# Electron counting for a sulfur monolayer on In-terminated InP(001)

Dear colleague,

A neutral sulfur monolayer on In-terminated InP(001) satisfies electron counting when half of its S atoms are paired in S–S dimers. The count then permits every dangling state to be either full or empty. Whether the ground state is really like that depends on one further condition: the S–S antibonding level must lie above the lone-pair levels. Four S atoms suffice to show both statements in closed form.

## The count

The premises are one S atom per surface In atom, tetrahedral bonding, and no charge exchanged with the bulk. Electron numbers include both spins.

An In atom has three valence electrons for four bonds, so it brings 3/4 electron to each. On the In-terminated surface each In atom has two bonds left open, which hold 3/2 electrons per 1×1 cell. An S atom adds six, so each cell has 15/2 electrons for the sulfur layer and its bonds to indium.

**Bridging S.** The atom forms two In–S bonds and keeps two lone pairs. That takes 4 + 4 = 8 electrons, and the cell lacks 1/2 electron.

**S–S dimer.** Two cells supply 15 electrons. Four In–S bonds take 8, the S–S bond takes 2, and one lone pair on each S atom takes 4. The sum is 14, so the dimer has one electron too many.

Let $B$ be the number of bridging atoms and $D$ the number of dimers. The surplus is

$$Q = D-\tfrac12 B .$$

It vanishes for $B=2D$. The total number of S atoms is then $N=B+2D=4D$, so the smallest balanced cell has four S atoms: one dimer and two bridging atoms.

## The smallest model

Fill the In–S bonds first. Each takes 2 electrons, 3/4 of them from In and 5/4 from S. The S atom thus keeps $6-5/2=7/2$ electrons for its two remaining $sp^3$ hybrids. Four S atoms have eight such hybrids and 14 electrons, enough to fill seven of eight levels.

I take the hybrids as orthonormal, the electrons as independent, and the coupling of these hybrids to the In–S bonds as zero. Let $\varepsilon_s$ and $\varepsilon_p$ be the sulfur orbital energies, with $\varepsilon_p>\varepsilon_s$. Two tetrahedral hybrids on one atom have the mean energy and the coupling

$$e=\frac{\varepsilon_s+3\varepsilon_p}{4},\qquad -\Delta=\frac{\varepsilon_s-\varepsilon_p}{4}.$$

All energies below are measured from $e$. A bridging atom has the matrix

$$\begin{pmatrix}0&-\Delta\\-\Delta&0\end{pmatrix},$$

with levels $-\Delta$ and $+\Delta$.

In a dimer, the hybrids that face each other are coupled by $-t$, with $t>0$. In the order outer, inner, inner, outer, the matrix is

$$H_{\rm dimer}=\begin{pmatrix}0&-\Delta&0&0\\-\Delta&0&-t&0\\0&-t&0&-\Delta\\0&0&-\Delta&0\end{pmatrix}.$$

Reflection through the middle of the dimer splits it into two 2×2 blocks. The even block gives $E^2+tE-\Delta^2=0$, and the odd block gives $E^2-tE-\Delta^2=0$. With

$$r=\sqrt{\frac{t^2}{4}+\Delta^2},$$

the four levels are

$$-\frac t2\pm r,\qquad \frac t2\pm r .$$

The highest is the antibonding level $E_A=t/2+r$. The next dimer level is $r-t/2$. It lies below the bridging level $\Delta$, because $(\Delta+t/2)^2-r^2=\Delta t>0$. Seven levels therefore lie at or below $\Delta$, and one lies at $E_A$.

The 14 electrons fill exactly those seven. The gap between the highest filled and the empty level is

$$G=\frac t2+\sqrt{\frac{t^2}{4}+\Delta^2}-\Delta ,$$

which is positive for every $t>0$.

## Numbers

For a model layer I use an assumed $\Delta$ = 2.5 eV and an assumed $t$ = 4 eV. The levels, relative to $e$, are these:

| Level | Energy (eV) | Number of levels | Electrons |
|---|---:|---:|---:|
| Dimer, $-t/2-r$ | -5.20 | 1 | 2 |
| Bridging, $-\Delta$ | -2.50 | 2 | 4 |
| Dimer, $t/2-r$ | -1.20 | 1 | 2 |
| Dimer, $-t/2+r$ | 1.20 | 1 | 2 |
| Bridging, $+\Delta$ | 2.50 | 2 | 4 |
| Dimer antibonding, $t/2+r$ | 5.20 | 1 | 0 |

The gap is $G$ = 2.70 eV. It belongs to the model, since both energies are assumed.

## Comparison with the general statement

Let $f=2D/N$ be the fraction of S atoms in dimers. The general count gives a surplus per S atom of

$$q=\frac QN=f-\frac12 .$$

The model gives the same result from its levels. There are two hybrids per S atom and $f/2$ antibonding levels per S atom. Filling everything except the antibonding levels takes $2(2-f/2)=4-f$ electrons. The available number is 7/2, and the difference is again $f-1/2$.

The model also says where the surplus or deficit goes:

| Layer | Surplus per S atom | Partly filled level | Occupied share of that level |
|---|---:|---|---:|
| All bridging, $f=0$ | −1/2 | bridging, $+\Delta$ | 3/4 |
| Half dimerised, $f=1/2$ | 0 | none | – |
| All dimerised, $f=1$ | +1/2 | antibonding | 1/2 |

For $f<1/2$ the missing electrons are holes in the upper bridging levels, which can hold $2(1-f)$ electrons per S atom. Their occupied share is

$$\nu=1-\frac{1/2-f}{2(1-f)}=\frac{3-2f}{4(1-f)} .$$

As an example, a layer with $f$ = 0.4 has 0.100 holes per S atom, and $\nu$ = 0.917.

The isolated units can now be joined into a periodic layer. Let the added coupling have a largest absolute eigenvalue of at most $\eta$ at every wavevector. Weyl's inequality for Hermitian matrices says that each ordered level then moves by at most $\eta$. The highest filled level stays at or below $\Delta+\eta$, and the lowest empty one stays at or above $E_A-\eta$. Hence

$$G_{\rm layer}\ge G-2\eta .$$

This holds for any periodic arrangement with $f=1/2$, because a larger cell repeats the same levels in the same proportions. If $2\eta<G$, the layer has no partly filled dangling states.

For a concrete case, place the dimer and the two bridging atoms in a row. Couple the facing hybrids of neighbouring units by $-u$, with an assumed $u$ = 0.5 eV. Each hybrid takes part in at most one such coupling, so $\eta=u$. The bound is 1.70 eV, and diagonalising the eight-hybrid matrix at zero wavevector gives a gap of 2.44 eV there.

## A balanced count with partly filled states

The count contains no energies, so it can't fix the order of the levels. To see the consequence, return to uncoupled units and raise both hybrids of each bridging atom by $\delta\ge0$ relative to those of the dimer. The upper bridging levels move to $\Delta+\delta$, and the gap becomes $G-\delta$ as long as $\delta<G$.

For $\delta>G$ the two upper bridging levels lie above the antibonding level. The six lower levels take 12 electrons. The last 2 enter a degenerate pair of levels that can hold 4. The surface still has $f=1/2$ and $Q=0$, yet its bridging dangling states are half filled.

A weakened dimer shows this with smaller energies. Keep $\Delta$, and take an assumed $t$ = 1 eV and an assumed $\delta$ = 0.8 eV. Then $G$ = 0.550 eV, which is less than $\delta$. The antibonding level lies at 3.05 eV and is full, while the bridging pair at 3.30 eV is half full.

The complete statement for this model is therefore:

$$f=\frac12\quad\text{and}\quad \delta<G\quad\Longrightarrow\quad\text{no partly filled dangling states.}$$

## The empty level and the InP band gap

An empty level can still lie inside the bulk band gap. Set $\delta=0$ and place the upper bridging level at an assumed depth $w$ = 0.5 eV below the InP valence-band edge. The antibonding level then lies $G-w$ above that edge. With the first pair of model energies this is 2.20 eV. The compiled band gap of InP is $E_g$ = 1.35 eV at 300 K (listed by Wing, 2021), so the level lies above the conduction-band edge.

Now let the S–S coupling weaken while $\Delta$ and $w$ stay fixed. Setting $X=G+\Delta$ and squaring $X-t/2=r$ gives

$$t=X-\frac{\Delta^2}{X}.$$

The antibonding level reaches the conduction-band edge when $G=E_g+w$, which requires $t$ = 2.91 eV. It reaches the valence-band edge when $G=w$, at $t$ = 0.917 eV. Between these two couplings the count is balanced and the bulk valence band is full, but each dimer puts an empty level into the InP gap. That level can accept electrons.

Below the lower coupling, the antibonding level lies under the valence-band edge. Electrons can then lower their energy by moving from the bulk valence band into the dimer, and the premise of no charge exchange no longer describes the ground state.

Compared with the two InP band edges, the antibonding level climbs from below the valence band to above the conduction-band edge as $t$ grows, with $\Delta$ = 2.5 eV and $w$ = 0.5 eV held fixed. Energies are plotted from the upper bridging level, so the height of the curve is $G$. It crosses the lower edge at $t$ = 0.917 eV and the upper one at 2.91 eV, and between these crossings the empty level lies in the gap.

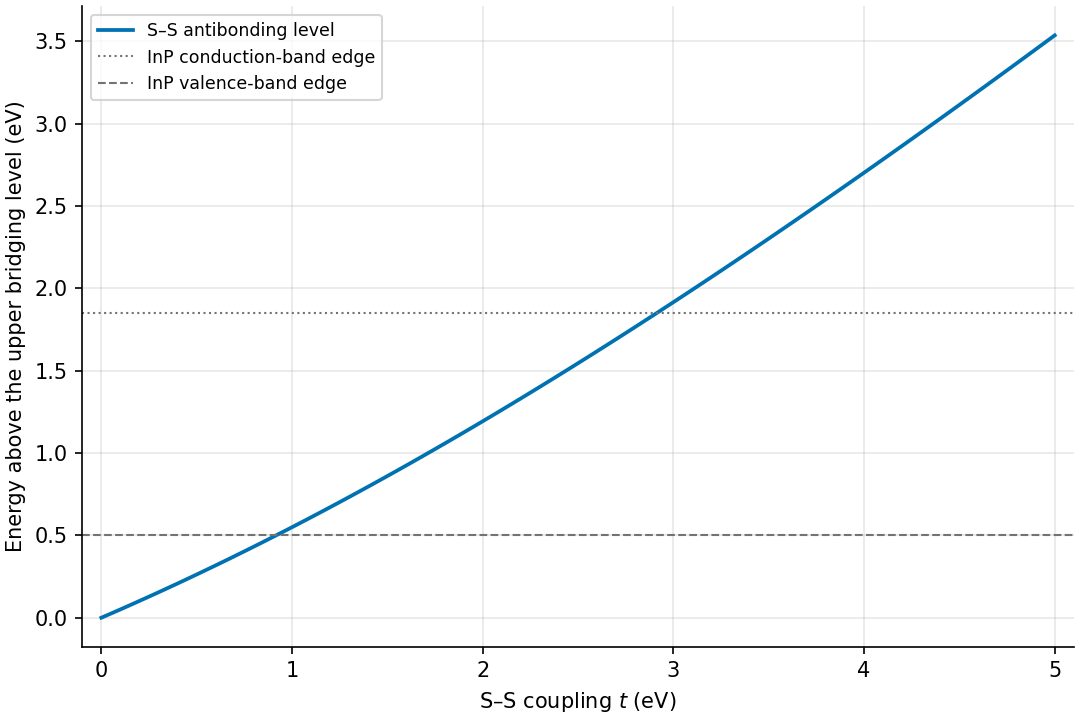

For your sulfur layer, the dimerised fraction thus settles the electron balance. At $f=1/2$, the level order settles whether states are partly filled, and the position of the antibonding level relative to the InP band edges settles whether the dimers leave empty states in the gap.